\section*{Superluminal signalling in nonlinear quantum evolution}

\subsection*{Premises and claims}

Two observers, Alice and Bob, are at rest a distance $L$ apart in an inertial frame, to which all times refer. Each holds one part of an entangled system, and Bob's part has a Hilbert space of finite dimension $d$. A pure state is the projector $P=|\psi\rangle\langle\psi|$ on a unit vector, so the overall phase of the vector plays no part. An \emph{ensemble} $\{p_i,P_i\}$ is a finite list of pure states with probabilities $p_i>0$, and its density matrix is $\rho=\sum_i p_iP_i$. In product kets Alice's factor stands first. Four premises are laid down for every $L$.

\begin{description}
\item[P1 (deterministic evolution).] If Bob's system is in the pure state $P$ at time $0$, it is in the pure state $T_t(P)$ at time $t$. The map $T_t$ depends neither on how $P$ was prepared nor on anything Alice does. It is not assumed to be linear or continuous.
\item[P2 (measurement).] Let Alice measure in an orthonormal basis $\{e_i\}$ at time $0$, when the joint state is $\Psi$. Outcome $i$ has probability $\|w_i\|^2$, where $w_i=\langle e_i|\Psi\rangle$ is a vector in Bob's space, and it leaves Bob at time $0$ in the pure state along $w_i$. Bob's measurements obey the Born rule. Measurements take no time.
\item[P3 (resources).] Any joint pure state, with Alice's part of any finite dimension, can be supplied at time $0$, and Alice can choose any basis.
\item[P4 (no signalling).] Bob's statistics at time $t$, averaged over Alice's outcomes, do not depend on her choice of basis.
\end{description}

If P4 fails at some time $t$, choosing $L>ct$ makes the failure a signal faster than light. The first claim is that P1--P4 imply the existence of a \emph{linear} map $\Lambda_t$ on operators such that, for every ensemble,
\begin{equation}\label{claim}
\sum_i p_i\,T_t(P_i)=\Lambda_t\Big(\sum_i p_iP_i\Big).
\end{equation}

\textbf{Predict.} Before any evolution has taken place, does Bob's density matrix depend on Alice's basis?

\textbf{Answer.} It does not. Completeness of her basis gives
\begin{equation}\label{red}
\sum_i|w_i\rangle\langle w_i|=\mathrm{tr}_A|\Psi\rangle\langle\Psi|,
\end{equation}
the reduced state, in which the basis no longer appears. If \eqref{claim} holds, Bob's later state is a function of this reduced state, and P4 follows. Linearity is therefore sufficient; the two routes below prove that it is necessary.

\subsection*{A nonlinear spin}

The second claim concerns a model system: the spin of an electron bound to a donor in a semiconductor, idealised as an isolated two-level system without relaxation. In the basis $|0\rangle,|1\rangle$ the Pauli matrices are
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
and their mean values form the Bloch vector $(x,y,z)$. A static magnetic field contributes $\hbar\omega_0\sigma_z/2$ to the Hamiltonian, and we add a hypothetical term $\epsilon\langle\sigma_z\rangle\sigma_z$ with real constant $\epsilon$. Multiplying the state by $\exp(i\omega_0t\sigma_z/2)$ removes the field term and changes neither $\sigma_z$ nor $\langle\sigma_z\rangle$. All spin components below refer to this rotating frame, in which
\begin{equation}\label{model}
i\hbar\,\dot\psi=H\psi,\qquad H=\epsilon\langle\sigma_z\rangle\sigma_z,\qquad \langle\sigma_z\rangle=\langle\psi|\sigma_z|\psi\rangle .
\end{equation}
We write $\tau=2\epsilon t/\hbar$. The states with Bloch vectors $\pm\mathbf n$, where $\mathbf n=(\sin\theta,0,\cos\theta)$, are
\begin{equation}\label{states}
\psi_+=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
\psi_-=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
They are orthonormal, so their equal mixture has the density matrix $\mathbf 1/2$ for every $\theta$. The second claim is that this mixture develops the mean value
\begin{equation}\label{signal}
\langle\sigma_y\rangle=S(\theta)=\sin\theta\,\sin\!\Big(\frac{2\epsilon t\cos\theta}{\hbar}\Big).
\end{equation}

\subsection*{Route 1: steering ensembles}

This route follows states. It shows that Alice can prepare any ensemble of Bob's reduced state, and then builds $\Lambda_t$ from the evolved ensembles.

\subsubsection*{Every ensemble can be steered}

Let $\rho$ have the nonzero eigenvalues $\lambda_1,\dots,\lambda_r$ with orthonormal eigenvectors $f_1,\dots,f_r$. Give Alice an orthonormal basis $a_1,\dots,a_N$ with $N\ge r$, and take
\begin{equation}\label{pur}
|\Psi\rangle=\sum_{k=1}^r\sqrt{\lambda_k}\,|a_k\rangle|f_k\rangle ,
\end{equation}
whose reduced state is $\rho$. Let $\psi_1,\dots,\psi_m$, with probabilities $p_i$ and $m\le N$, be any ensemble of $\rho$. A vector $\chi$ with $\rho\chi=0$ satisfies $\sum_ip_i|\langle\chi|\psi_i\rangle|^2=0$, so it is orthogonal to each $\psi_i$. Each $\psi_i$ therefore lies in the span of the $f_k$, and we can write
\begin{equation}\label{V}
\sqrt{p_i}\,\psi_i=\sum_{k=1}^rV_{ik}\sqrt{\lambda_k}\,f_k,\qquad
V_{ik}=\sqrt{\frac{p_i}{\lambda_k}}\,\langle f_k|\psi_i\rangle .
\end{equation}
For $m<i\le N$ set $V_{ik}=0$.

\textbf{Predict.} Alice wants a basis with $\langle e_i|a_k\rangle=V_{ik}$. What property must the columns of $V$ have, and which fact about the ensemble supplies it?

\textbf{Answer.} They must be orthonormal, and they are because the ensemble has the density matrix $\rho$:
\begin{equation}
\sum_iV_{ik}^*V_{il}
=\frac{\sum_ip_i\langle f_l|\psi_i\rangle\langle\psi_i|f_k\rangle}{\sqrt{\lambda_k\lambda_l}}
=\frac{\langle f_l|\rho|f_k\rangle}{\sqrt{\lambda_k\lambda_l}}=\delta_{kl}.
\end{equation}
Complete these $r$ columns to a unitary $N\times N$ matrix, again called $V$. The vectors $e_i=\sum_{k=1}^NV_{ik}^*a_k$ then form an orthonormal basis, and \eqref{pur} and \eqref{V} give
\begin{equation}\label{steer}
w_i=\langle e_i|\Psi\rangle=\sqrt{p_i}\,\psi_i\qquad(i\le m),
\end{equation}
with $w_i=0$ for $i>m$. By P2 Bob receives $\psi_i$ with probability $p_i$. This is the steering theorem: the one state \eqref{pur} yields every ensemble of $\rho$ with at most $N$ members, and Alice selects among them by her basis.

\subsubsection*{The evolved mixture depends on $\rho$ alone}

\textbf{Predict.} Two different ensembles have the same $\rho$. What does P4 demand of them after the time $t$?

\textbf{Answer.} Their evolved density matrices must agree. Choose $N$ at least as large as the length of either list, so that Alice can steer to both. By P1 Bob's states at time $t$ are $\sum_ip_iT_t(P_i)$ and $\sum_jp'_jT_t(P'_j)$. Their difference $\Delta$ is Hermitian, and if Bob measures the observable $\Delta$, his two mean values differ by $\mathrm{tr}\,\Delta^2$. P4 requires this to vanish, so $\Delta=0$. Hence
\begin{equation}\label{Phi}
\Phi(\rho)=\sum_ip_i\,T_t(P_i)
\end{equation}
has the same value for every ensemble of $\rho$ and defines a map on density matrices.

Now take ensembles of $\rho$ and $\rho'$, multiply their probabilities by $q$ and $1-q$ with $0<q<1$, and join the two lists. The result is an ensemble of $q\rho+(1-q)\rho'$. Evaluating \eqref{Phi} on it gives
\begin{equation}\label{convex}
\Phi\big(q\rho+(1-q)\rho'\big)=q\,\Phi(\rho)+(1-q)\,\Phi(\rho').
\end{equation}

\subsubsection*{From mixtures to a linear map}

\textbf{Predict.} Density matrices do not form a vector space. How can $\Phi$ be extended first to positive operators of any trace, and then to their differences?

\textbf{Answer.} For a positive semidefinite $X\ne0$ put $\Lambda_t(X)=(\mathrm{tr}X)\,\Phi(X/\mathrm{tr}X)$, and put $\Lambda_t(0)=0$. Then $\Lambda_t(sX)=s\Lambda_t(X)$ for $s\ge0$. For two nonzero positive operators, \eqref{convex} with $q=\mathrm{tr}X/\mathrm{tr}(X+Y)$ gives
\begin{equation}\label{add}
\Lambda_t(X+Y)=\Lambda_t(X)+\Lambda_t(Y).
\end{equation}
Every Hermitian operator is a difference $X-Y$ of positive semidefinite ones, and we assign it the value $\Lambda_t(X)-\Lambda_t(Y)$. If $X-Y=X'-Y'$, then $X+Y'=X'+Y$, and \eqref{add} shows that both splittings give the same value. The extended map is additive, changes sign with its argument and respects positive factors, so it is real-linear. Finally, every operator is uniquely $Z_1+iZ_2$ with Hermitian $Z_1,Z_2$, and the value $\Lambda_t(Z_1)+i\Lambda_t(Z_2)$ makes the map complex-linear. It agrees with $\Phi$ on density matrices, which proves \eqref{claim}.

\subsubsection*{The spin, from its amplitudes}

For $\rho=\mathbf 1/2$ and $N=2$ the state \eqref{pur} can be taken as
\begin{equation}\label{bell}
|\Psi\rangle=\frac{|0\rangle|0\rangle+|1\rangle|1\rangle}{\sqrt2}.
\end{equation}
The rows of $V$ are then the components of $\psi_+$ and $\psi_-$. These are real, so Alice steers Bob to the equal mixture of $\pm\mathbf n$ by measuring in the basis \eqref{states} herself.

With $\psi=\alpha|0\rangle+\beta|1\rangle$ and $z=|\alpha|^2-|\beta|^2$, equation \eqref{model} reads
\begin{equation}
i\hbar\dot\alpha=\epsilon z\alpha,\qquad i\hbar\dot\beta=-\epsilon z\beta .
\end{equation}
Since $\epsilon z$ is real, $|\alpha|$ and $|\beta|$ are constant, and so is $z$. Thus $\alpha(t)=\alpha(0)e^{-i\tau z/2}$ and $\beta(t)=\beta(0)e^{i\tau z/2}$. This solution is fixed by the initial state, and a constant phase factor passes through it unchanged, so the model satisfies P1.

\textbf{Predict.} The off-diagonal elements of the two projectors cancel at $t=0$. Do they go on cancelling?

\textbf{Answer.} Their real parts do, but their imaginary parts add. The two states have $z=\pm\cos\theta$, so with $\varphi=\tau\cos\theta$
\begin{equation}
\psi_+(t)=\begin{pmatrix}e^{-i\varphi/2}\cos(\theta/2)\\ e^{i\varphi/2}\sin(\theta/2)\end{pmatrix},\quad
\psi_-(t)=\begin{pmatrix}-e^{i\varphi/2}\sin(\theta/2)\\ e^{-i\varphi/2}\cos(\theta/2)\end{pmatrix}.
\end{equation}
The lower left element $\beta\alpha^*$ of the projector is $\frac12e^{i\varphi}\sin\theta$ for the first state and $-\frac12e^{-i\varphi}\sin\theta$ for the second. Their average is $\frac i2\sin\theta\sin\varphi$, while both diagonal elements average to $\frac12$. Therefore
\begin{equation}
\rho(t)=\tfrac12\big(\mathbf 1+\sin\theta\,\sin\varphi\;\sigma_y\big),
\end{equation}
and $\mathrm{tr}[\sigma_y\rho(t)]$ is \eqref{signal}. A single initial density matrix has evolved into a family labelled by Alice's angle, so no map $\Phi$ exists for this model when $\tau\ne0$.

Averaging the two evolved projectors has left the mean value $S(\theta)=\sin\theta\,\sin(\tau\cos\theta)$, which the figure shows against Alice's angle for $\tau=1/4$, $1$, $3$ and $6$. P4 would require every curve to be horizontal, as it is at $\tau=0$. Instead $S$ stays zero at $\theta=0$, $\pi/2$ and $\pi$ but develops extrema between them, which lie near $\pi/4$ and $3\pi/4$ at small $\tau$ and grow and move towards $\pi/2$ as $\tau$ increases, with further changes of sign once $\tau>\pi$.

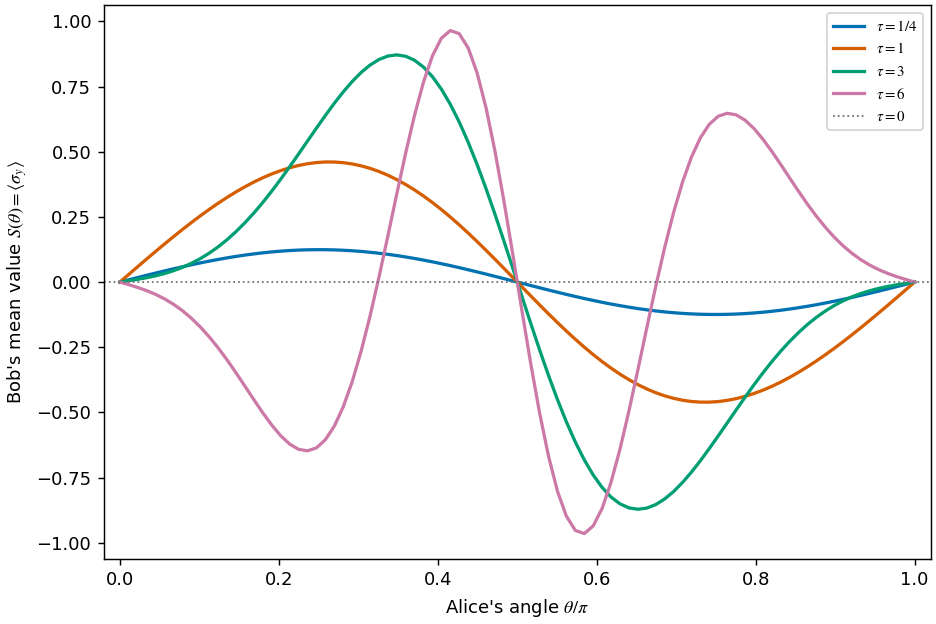

\subsection*{Route 2: a functional equation for mean values}

This route follows observables and takes nothing from Route 1. It turns P4 into an equation for Bob's mean values and solves that equation.

\subsubsection*{Two bases on a two-level system}

Fix a time $t$ and a Hermitian observable $O$ of Bob. For a vector $u\ne0$ of any length define
\begin{equation}\label{Q}
Q(u)=\|u\|^2\,\mathrm{tr}\Big[O\,T_t\Big(\frac{|u\rangle\langle u|}{\|u\|^2}\Big)\Big],
\end{equation}
and put $Q(0)=0$. By P1 and P2, $Q(w_i)$ is the probability of Alice's outcome $i$ times Bob's mean value of $O$ after that outcome. His overall mean is thus $\sum_iQ(w_i)$. For any complex number $\gamma$ the definition gives
\begin{equation}\label{hom}
Q(\gamma u)=|\gamma|^2Q(u),\qquad |Q(u)|\le\|O\|\,\|u\|^2,
\end{equation}
where $\|O\|$ is the largest modulus of an eigenvalue of $O$.

Give Alice a two-level system, and for any $u,v$ with $\|u\|^2+\|v\|^2=1$ supply the state
\begin{equation}\label{uv}
|\Psi\rangle=|0\rangle|u\rangle+|1\rangle|v\rangle .
\end{equation}
Her first basis is $|0\rangle,|1\rangle$, and her second is $(|0\rangle\pm|1\rangle)/\sqrt2$.

\textbf{Predict.} Which vectors does Bob receive in the two cases, and which identity for $Q$ follows from P4?

\textbf{Answer.} The first basis gives $u$ and $v$, and the second gives $(u\pm v)/\sqrt2$. Switching from the first to the second changes Bob's mean by
\begin{equation}\label{D}
D=\tfrac12\big[Q(u+v)+Q(u-v)\big]-Q(u)-Q(v).
\end{equation}
P4 requires $D=0$, which is the parallelogram law
\begin{equation}\label{par}
Q(u+v)+Q(u-v)=2Q(u)+2Q(v).
\end{equation}
By \eqref{hom}, rescaling $u$ and $v$ together multiplies all terms by the same factor, so \eqref{par} holds for all pairs of vectors, without the normalisation condition.

\subsubsection*{Solving the parallelogram law}

Define the real function
\begin{equation}
b(u,v)=\tfrac14\big[Q(u+v)-Q(u-v)\big].
\end{equation}
From \eqref{hom} it is symmetric, with $b(0,v)=0$ and $b(u,u)=Q(u)$. Write \eqref{par} once for the pair $u+v,\,w$ and once for the pair $u-v,\,w$, and subtract. The terms $2Q(w)$ cancel, leaving
\begin{equation}
b(u+w,v)+b(u-w,v)=2b(u,v).
\end{equation}
The choice $w=u$ shows that the right side equals $b(2u,v)$. With $u_1=u+w$ and $u_2=u-w$, which range over all pairs of vectors, we obtain
\begin{equation}
b(u_1,v)+b(u_2,v)=b(u_1+u_2,v).
\end{equation}

\textbf{Predict.} Additivity lets integer factors be taken out of $b$. No continuity of $T_t$ was assumed, so which property of $Q$ lets arbitrary real factors be taken out?

\textbf{Answer.} The bound in \eqref{hom} does. For real $s$ let $g(s)=b(su,v)-s\,b(u,v)$. This function is additive and has $g(1)=0$, so it has period $1$. For $0\le s\le1$ the bound gives
\begin{equation}
|b(su,v)|\le\tfrac12\|O\|\,\big(\|u\|+\|v\|\big)^2,
\end{equation}
so $g$ is bounded on one period and hence on the whole real line. But $g(js)=j\,g(s)$ for every positive integer $j$, which would grow without bound unless $g(s)=0$. Thus $b$ is real-linear in its first argument and, by symmetry, in its second.

It remains to include the factor $i$. Equation \eqref{hom} gives $b(iu,iv)=b(u,v)$, and replacing $u$ by $iu$ gives $b(iu,v)=-b(u,iv)$. Together with symmetry this yields $b(u,iu)=0$. Now set
\begin{equation}
K(u,v)=b(u,v)-i\,b(u,iv).
\end{equation}
The relations just found imply
\begin{equation}
K(u,iv)=iK(u,v),\quad K(v,u)=K(u,v)^*,\quad K(u,u)=Q(u).
\end{equation}
So $K$ is a Hermitian form, complex-linear in its second argument. Its values on an orthonormal basis are the matrix elements of a Hermitian operator $O_t$, and
\begin{equation}\label{heis}
Q(u)=\langle u|O_t|u\rangle,\qquad\text{that is,}\qquad \mathrm{tr}[O\,T_t(P)]=\mathrm{tr}[O_tP].
\end{equation}
No signalling has forced a Heisenberg picture: each observable has an evolved operator $O_t$ that is the same for all initial states.

\textbf{Predict.} How is the evolved state recovered from the evolved observables?

\textbf{Answer.} Expand it in $d^2$ Hermitian operators $G_\mu$ with $\mathrm{tr}(G_\mu G_\nu)=\delta_{\mu\nu}$. The coefficients are mean values, so \eqref{heis} gives
\begin{equation}
T_t(P)=\sum_\mu G_\mu\,\mathrm{tr}\big[(G_\mu)_tP\big].
\end{equation}
The right side is linear in $P$ and makes sense for any operator in place of $P$. Taking it as the definition of $\Lambda_t$ and summing over an ensemble proves \eqref{claim} a second time.

\subsubsection*{The spin, from its mean values}

The operator $H$ in \eqref{model} is Hermitian at each instant, so differentiating $\langle\psi|O|\psi\rangle$ gives $d\langle O\rangle/dt=(i/\hbar)\langle[H,O]\rangle$. With $[\sigma_z,\sigma_x]=2i\sigma_y$ and $[\sigma_z,\sigma_y]=-2i\sigma_x$,
\begin{equation}\label{bloch}
\dot x=-\frac{2\epsilon}{\hbar}zy,\qquad \dot y=\frac{2\epsilon}{\hbar}zx,\qquad \dot z=0 .
\end{equation}
The Bloch vector turns about the $z$ axis through the angle $\tau z$. For $O=\sigma_y$ this gives
\begin{equation}\label{Qy}
Q(u)=\|u\|^2\big[y\cos(\tau z)+x\sin(\tau z)\big],
\end{equation}
where $(x,y,z)$ is now the initial Bloch vector of the state along $u$.

\textbf{Predict.} Which term of \eqref{Qy} survives an average over two opposite Bloch vectors?

\textbf{Answer.} The first term is odd under reversal of the vector and cancels. The second is even, because $x$ and the sense of rotation reverse together. Choose $u=\psi_+/\sqrt2$ and $v=\psi_-/\sqrt2$ in \eqref{uv}. Alice's first basis then prepares the equal mixture of $\pm\mathbf n$, and
\begin{equation}
Q(u)+Q(v)=\tfrac12\sin\theta\sin(\tau\cos\theta)+\tfrac12(-\sin\theta)\sin(-\tau\cos\theta)=S(\theta),
\end{equation}
which is \eqref{signal} again. Her second basis prepares the states \eqref{states} with $\theta+\pi/2$ in place of $\theta$, up to a sign. The parallelogram law is therefore violated by
\begin{equation}
D=S(\theta+\pi/2)-S(\theta)=-\cos\theta\sin(\tau\sin\theta)-\sin\theta\sin(\tau\cos\theta).
\end{equation}
At $\theta=\pi/4$ this is $-\sqrt2\sin(\tau/\sqrt2)$.

\subsection*{Sending one bit}

Let Alice and Bob share $M$ independent pairs in the state \eqref{bell}. She measures all her spins at $\theta=0$ to send one value of a bit, or all at $\theta=\pi/4$ to send the other. He measures $\sigma_y$ on each of his spins at time $t$.

\textbf{Predict.} Does the signal need a minimum time to appear, and does it weaken with distance?

\textbf{Answer.} Neither is the case. Equation \eqref{signal} does not contain $L$, it gives $S(0)=0$ at all times, and its expansion at short times is
\begin{equation}
S(\theta)=\frac{\epsilon t}{\hbar}\sin2\theta+\mathcal O(t^3).
\end{equation}

Take the assumed model parameter $\epsilon/(2\pi\hbar)=$ 1 kHz, a waiting time of 20 $\mu$s and a separation of 10 km. The resulting figures belong to the model and describe no real donor. Light needs 33.4 $\mu$s for this distance, which is longer than the waiting time. We find $\tau=$ 0.251 and $S=S(\pi/4)=$ 0.125. Bob's probability for the outcome $+1$ is $1/2$ for the first value of the bit and $(1+S)/2=$ 0.563 for the second.

Bob decides by comparing the average of his $M$ outcomes with $S/2$. For independent outcomes $\pm1$, Hoeffding's inequality bounds the probability of a deviation of at least $\delta$ in a given direction by $\exp(-M\delta^2/2)$. With $\delta=S/2$ his error probability is at most $\exp(-MS^2/8)$. It is below 0.01 with 2358 pairs, and he has the bit before light from Alice's measurement can reach him.

\subsection*{What each route assumes}

\textbf{Both routes} use P2 to make the state conditioned on Alice's outcome the input of Bob's evolution at time $0$, however far away she is. Both use P1 to evolve that state in the same way whatever ensemble it belongs to. If the mean value in $H$ were instead taken in the averaged state $\mathbf 1/2$, then $H$ would vanish and no signal would arise. That rule contradicts P1, since the state $\psi_+$ at $\theta=\pi/4$ would precess when prepared alone and stand still as a member of the mixture.

Neither route needs a law of evolution for entangled states, because P3 supplies $\Psi$ at time $0$ and Alice's measurement at that time leaves a product state. Neither uses the purity of $T_t(P)$, beyond its being a density matrix. Both proofs therefore extend to random evolution if $T_t(P)$ is read as the state averaged over the randomness. The two maps $\Lambda_t$ coincide, since they agree on the projectors, which span the space of operators. By \eqref{claim} the common map sends density matrices to density matrices, so it is positive and preserves the trace.

\textbf{Route 1} draws on P3 for one joint state \eqref{pur} for each pair of ensembles compared. Alice's dimension must be at least the length of either list, and she must be able to measure in bases fitted to those ensembles. The rest is the algebra of mixtures, with no bound or continuity argument. Its treatment of the spin uses the solution of \eqref{model} for the amplitudes.

\textbf{Route 2} gives Alice a two-level system and two fixed bases, whatever the dimension $d$, and does not use the steering theorem. In exchange it requires the state \eqref{uv} for all pairs $u,v$, including those that are not orthogonal or differ in length. It also uses the bound \eqref{hom}, which follows from the Born rule. Its treatment of the spin uses the equations \eqref{bloch} for the mean values.

\textbf{Predict.} Could P3 be cut down to the single state \eqref{bell}, with Alice free to choose any basis of her two-level system?

\textbf{Answer.} It could not. Each such basis gives Bob two opposite Bloch vectors with equal probabilities. Consider the law $H'=\epsilon\langle\sigma_z\rangle^2\sigma_z$. The steps leading to \eqref{bloch} now give a rotation through $\tau z^2$, which is the same for opposite vectors. They remain opposite, and Bob's state stays $\mathbf 1/2$ for every basis.

Now use \eqref{uv} with $u=|0\rangle/\sqrt2$ and $v=(|0\rangle+|1\rangle)/2$. Alice's first basis gives the Bloch vectors $(0,0,1)$ and $(1,0,0)$, both stationary under $H'$ and both with $y=0$. Her second gives $\pm(1,0,1)/\sqrt2$ with probabilities $\frac12(1\pm1/\sqrt2)$. Each of these turns through $\tau/2$ and acquires $y=\pm\sin(\tau/2)/\sqrt2$, so for $O=\sigma_y$ the difference \eqref{D} is
\begin{equation}
D=\tfrac12\sin(\tau/2).
\end{equation}
The law $H'$ thus satisfies P4 on the state \eqref{bell} and violates it on another joint state. The restricted premise would admit this nonlinear law, which the full premise P3 excludes.